# Appendix: Trap-limited lifetime and diffusion length under an ion beam

A mobile defect diffuses among stationary traps and is lost on first reaching one. The problems below derive its lifetime $\tau$ and diffusion length $L$, then apply them to vacancies captured by oxygen in a model of silicon.

**Conventions.** The free-defect concentration is $c$, and Fick's law reads $\mathbf j=-D\nabla c$, so free diffusion in three dimensions gives $\langle r^2\rangle=6Dt$. Traps have number density $N$ and are spheres of capture radius $R$, placed at random. No force acts between defect and trap outside $R$. The beam creates free defects at the rate $G$ per volume and time. Unless a problem says otherwise, capture is certain at $r=R$ and irreversible.

## Problem 1. The capture rate of one trap

A single trap sits in a crystal whose defect concentration far away is held at $c_\infty$. Find the number of defects it captures per unit time in the steady state.

**Solution.** Around the trap the concentration depends on $r$ alone and obeys

$$\frac{1}{r^2}\frac{d}{dr}\left(r^2\frac{dc}{dr}\right)=0 .$$

Hence $r^2\,dc/dr$ is a constant, and $c=B-A/r$. The conditions $c(\infty)=c_\infty$ and $c(R)=0$ fix both constants:

$$c(r)=c_\infty\left(1-\frac{R}{r}\right).$$

The inward current through a sphere of radius $r$ is

$$J=4\pi r^2D\frac{dc}{dr}=4\pi RDc_\infty .$$

It does not depend on $r$, as a steady state requires. The rate coefficient of one trap is therefore $k=J/c_\infty=4\pi RD$. It is proportional to $R$, not to the trap's area, because the gradient at the surface is $c_\infty/R$.

## Problem 2. The approach to the steady rate

At $t=0$ the concentration equals $c_\infty$ everywhere outside the trap. Find the capture rate at later times.

**Solution.** Put $u=r(c_\infty-c)$. The spherical diffusion equation becomes

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial r^2},\qquad u(R,t)=Rc_\infty,\qquad u(r,0)=0 .$$

This is diffusion into a half-space from a boundary held at a fixed value. Its solution gives

$$c(r,t)=c_\infty\left[1-\frac{R}{r}\,\mathrm{erfc}\left(\frac{r-R}{\sqrt{4Dt}}\right)\right].$$

At $r=R$ the slope is $c_\infty\left[1/R+1/\sqrt{\pi Dt}\right]$, so

$$J(t)=4\pi RDc_\infty\left[1+\frac{R}{\sqrt{\pi Dt}}\right].$$

The second term in the bracket is the relative excess over the steady rate. It decays as $t^{-1/2}$.

## Problem 3. The lifetime

Many traps act at once. Find the lifetime of a free defect, the concentration that builds up under the beam, and the condition for using the steady rate.

**Solution.** Let the traps be dilute, so that each captures as if it were alone in a medium of concentration $c$. The loss per volume and time is then $kNc$. In a uniformly irradiated region,

$$\frac{dc}{dt}=G-\frac{c}{\tau},\qquad \tau=\frac{1}{4\pi RND}.$$

If the beam starts at $t=0$ with $c=0$, then

$$c(t)=G\tau\left(1-e^{-t/\tau}\right),$$

which tends to $G\tau$. A defect survives for a time $t$ with probability $e^{-t/\tau}$. Its capture times have the density $e^{-t/\tau}/\tau$, whose mean is $\tau$.

The relative excess found in Problem 2, taken at $t=\tau$, is

$$\frac{R}{\sqrt{\pi D\tau}}=2\sqrt{R^3N}.$$

The diffusion coefficient has cancelled. The steady rate thus rests on the same premise as the independence of the traps: $R^3N\ll1$.

## Problem 4. The diffusion length

Find how far a defect travels before capture, and give the length $L=\sqrt{D\tau}$ a precise meaning.

**Solution.** At time $t$ the mean square displacement of a free defect is $6Dt$. Averaging over the capture times gives

$$\langle r^2\rangle=\int_0^\infty 6Dt\,\frac{e^{-t/\tau}}{\tau}\,dt=6D\tau=6L^2 .$$

The root-mean-square distance between creation and capture is therefore $\sqrt6\,L$.

For the displacement $x$ along one axis, the distribution at capture is the average of the one-dimensional Gaussian over the capture times:

$$p(x)=\int_0^\infty\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}}\,\frac{e^{-t/\tau}}{\tau}\,dt=\frac{e^{-|x|/L}}{2L}.$$

The mean of $|x|$ is exactly $L$. So $L$ is both the decay length of the capture profile around a plane source and the mean distance from that plane at capture.

Inserting $\tau$ from Problem 3 gives

$$L=\sqrt{D\tau}=\frac{1}{\sqrt{4\pi RN}} .$$

A faster defect covers the same ground in a shorter life.

## Problem 5. Loss to the surface under the beam

The beam creates defects uniformly from the surface $x=0$ down to the depth $W$. The surface absorbs every defect that reaches it, and the traps extend far below $W$. Find the number of defects reaching the surface per area and time.

**Solution.** Let $q(x)$ be the probability that a defect created at depth $x$ reaches the surface before a trap takes it. It obeys

$$D\frac{d^2q}{dx^2}=\frac{q}{\tau},\qquad q(0)=1,\qquad q(\infty)=0,$$

so $q=e^{-x/L}$. Summing over the irradiated depth gives the arrival rate

$$S=G\int_0^We^{-x/L}\,dx=GL\left(1-e^{-W/L}\right).$$

The beam creates $GW$ defects per area and time. The share lost to the surface is therefore

$$f=\frac{L}{W}\left(1-e^{-W/L}\right).$$

For $W\gg L$ the surface collects as many defects as are created in a layer of thickness $L$.

## Problem 6. What temperature changes

Let $D=D_0e^{-E_m/k_BT}$, with $D_0$ and the migration energy $E_m$ constant. Find how $\tau$ and $L$ respond to temperature. Then relax, one at a time, the premises of certain capture and of irreversible capture.

**Solution.** With $N$ and $R$ fixed,

$$\tau=\frac{e^{E_m/k_BT}}{4\pi RND_0},\qquad L=\frac{1}{\sqrt{4\pi RN}} .$$

Heating shortens the life and lowers the plateau $G\tau$, but $L$ keeps its value.

*Uncertain capture.* Let a defect at the trap's surface react with a finite speed $\kappa$, so that $D\,dc/dr=\kappa c$ at $r=R$. The steady profile is $c=c_\infty(1-a/r)$, and the boundary condition gives

$$\frac{Da}{R^2}=\kappa\left(1-\frac aR\right)\quad\Rightarrow\quad a=R\,\frac{\kappa R}{D+\kappa R}.$$

The length $a$ replaces $R$ in the capture rate, and

$$L^2=\frac{1}{4\pi aN}=\frac{1}{4\pi RN}\left(1+\frac{D}{\kappa R}\right).$$

If $\kappa$ is thermally activated with energy $E_\kappa$ and a constant prefactor, then $D/\kappa\propto e^{(E_\kappa-E_m)/k_BT}$. For $E_\kappa>E_m$, heating shortens $L$. The length of Problem 4 returns when $\kappa R\gg D$.

*Reversible capture.* Let a captured defect be released at the rate $\nu$ and then begin a fresh flight with the same lifetime $\tau$. Successive flights are independent and isotropic, so their mean squares add, and after $n$ completed flights

$$\langle r^2\rangle=6nL^2 .$$

One cycle of flight and capture lasts $\tau+1/\nu$ on average. Over times much longer than a cycle,

$$\frac{\langle r^2\rangle}{t}\to\frac{6L^2}{\tau+1/\nu}.$$

The length of one flight is unchanged, but the total distance no longer has a limit. It depends on temperature through $\tau$ and $\nu$.

## Problem 7. Vacancies at oxygen in silicon at room temperature

A model silicon wafer contains oxygen at a density of 10¹⁸ cm$^{-3}$ and is irradiated at 300 K. The ion flux is 10¹¹ cm$^{-2}$ s$^{-1}$ and the exposure lasts 5 s. The following parameters are assumed:

- capture radius $R=$ 0.5 nm;
- diffusion prefactor $D_0=$ 10⁻³ cm$^2$/s and migration energy $E_m=$ 0.45 eV;
- 10 vacancies per ion that escape immediate recombination, created uniformly over a depth $W=$ 1000 nm.

Each oxygen atom holds one vacancy irreversibly and then ceases to be a trap. Free self-interstitials take no part. Find $\tau$, $L$ and the free-vacancy concentration. Compare them with the values at 350 K, and at 300 K with an oxygen density of 4 × 10¹⁸ cm$^{-3}$. Test the premises at 300 K and the first oxygen density.

**Solution.** The creation rate is the flux times the number of escaping vacancies per ion, divided by the depth:

$$G=\frac{\Phi n_v}{W},$$

which gives 1.00 × 10¹⁶ cm$^{-3}$ s$^{-1}$. The formulas of Problems 3 and 4, with $N$ held at its initial value, yield the model results below. The plateau $G\tau$ applies many diffusion lengths away from the surface and from the lower edge of the irradiated layer.

| Temperature (K) | Oxygen (cm$^{-3}$) | $D$ (cm$^2$/s) | $\tau$ (s) | $L$ (nm) | $G\tau$ (cm$^{-3}$) |
|---|---|---|---|---|---|
| 300 | 10¹⁸ | 2.76 × 10⁻¹¹ | 0.0577 | 12.6 | 5.77 × 10¹⁴ |
| 350 | 10¹⁸ | 3.31 × 10⁻¹⁰ | 0.00480 | 12.6 | 4.80 × 10¹³ |
| 300 | 4 × 10¹⁸ | 2.76 × 10⁻¹¹ | 0.0144 | 6.31 | 1.44 × 10¹⁴ |

Heating divides the lifetime by 12.0 and leaves $L$ unchanged. Raising the oxygen density fourfold divides the lifetime by four and halves $L$.

Temperature is varied in the figure, which shows $\tau$ and $L$ at both oxygen densities, each divided by its value at 300 K and 10¹⁸ cm$^{-3}$. The capture radius is held at 0.5 nm, the diffusion prefactor at 10⁻³ cm$^2$/s and the migration energy at 0.45 eV. Both lifetime curves fall steeply on heating, while both curves of $L$ stay level and only the oxygen density separates them.

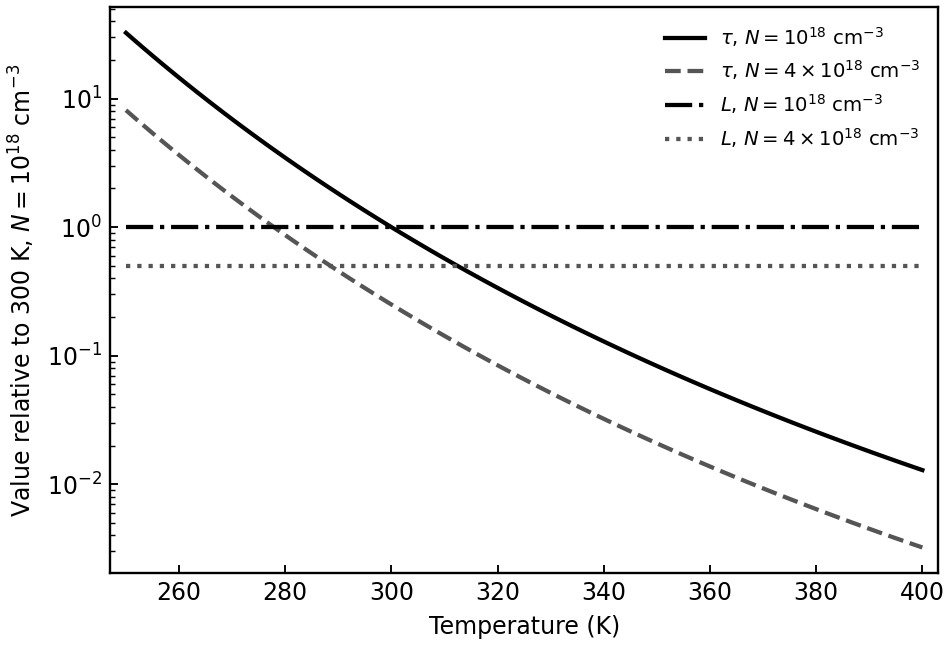

*Dilute traps.* The relative excess of the capture rate at $t=\tau$ is $2\sqrt{R^3N}=$ 0.0224.

*Steady state.* The exposure spans 86.6 lifetimes, so the concentration has reached its plateau.

*Surface.* The layer is 79.3 diffusion lengths deep. By Problem 5, a share of 1.26 percent of the vacancies reaches the surface.

*Pairing of vacancies.* Let two vacancies pair at the same assumed radius $R$. Their relative diffusion coefficient is $2D$, so a vacancy meets others at the rate $4\pi R(2D)c$. Divided by the trapping rate $4\pi RDN$, this is $2c/N$, which equals 0.00115 at the plateau.

*Fixed trap density.* Every captured vacancy uses up one oxygen trap, and no more vacancies can be captured than were created. Hence

$$N(t)\ge N(0)-Gt,\qquad L(t)\le\frac{L(0)}{\sqrt{1-Gt/N(0)}} .$$

By the end of the exposure at most 5 percent of the traps are filled, and $L$ has grown by at most 2.60 percent.

Within these premises, the oxygen density and the capture radius set how far a vacancy travels, while temperature sets how long it takes:

$$\boxed{\;\tau=\frac{1}{4\pi RND},\qquad L=\sqrt{D\tau}=\frac{1}{\sqrt{4\pi RN}}\;}$$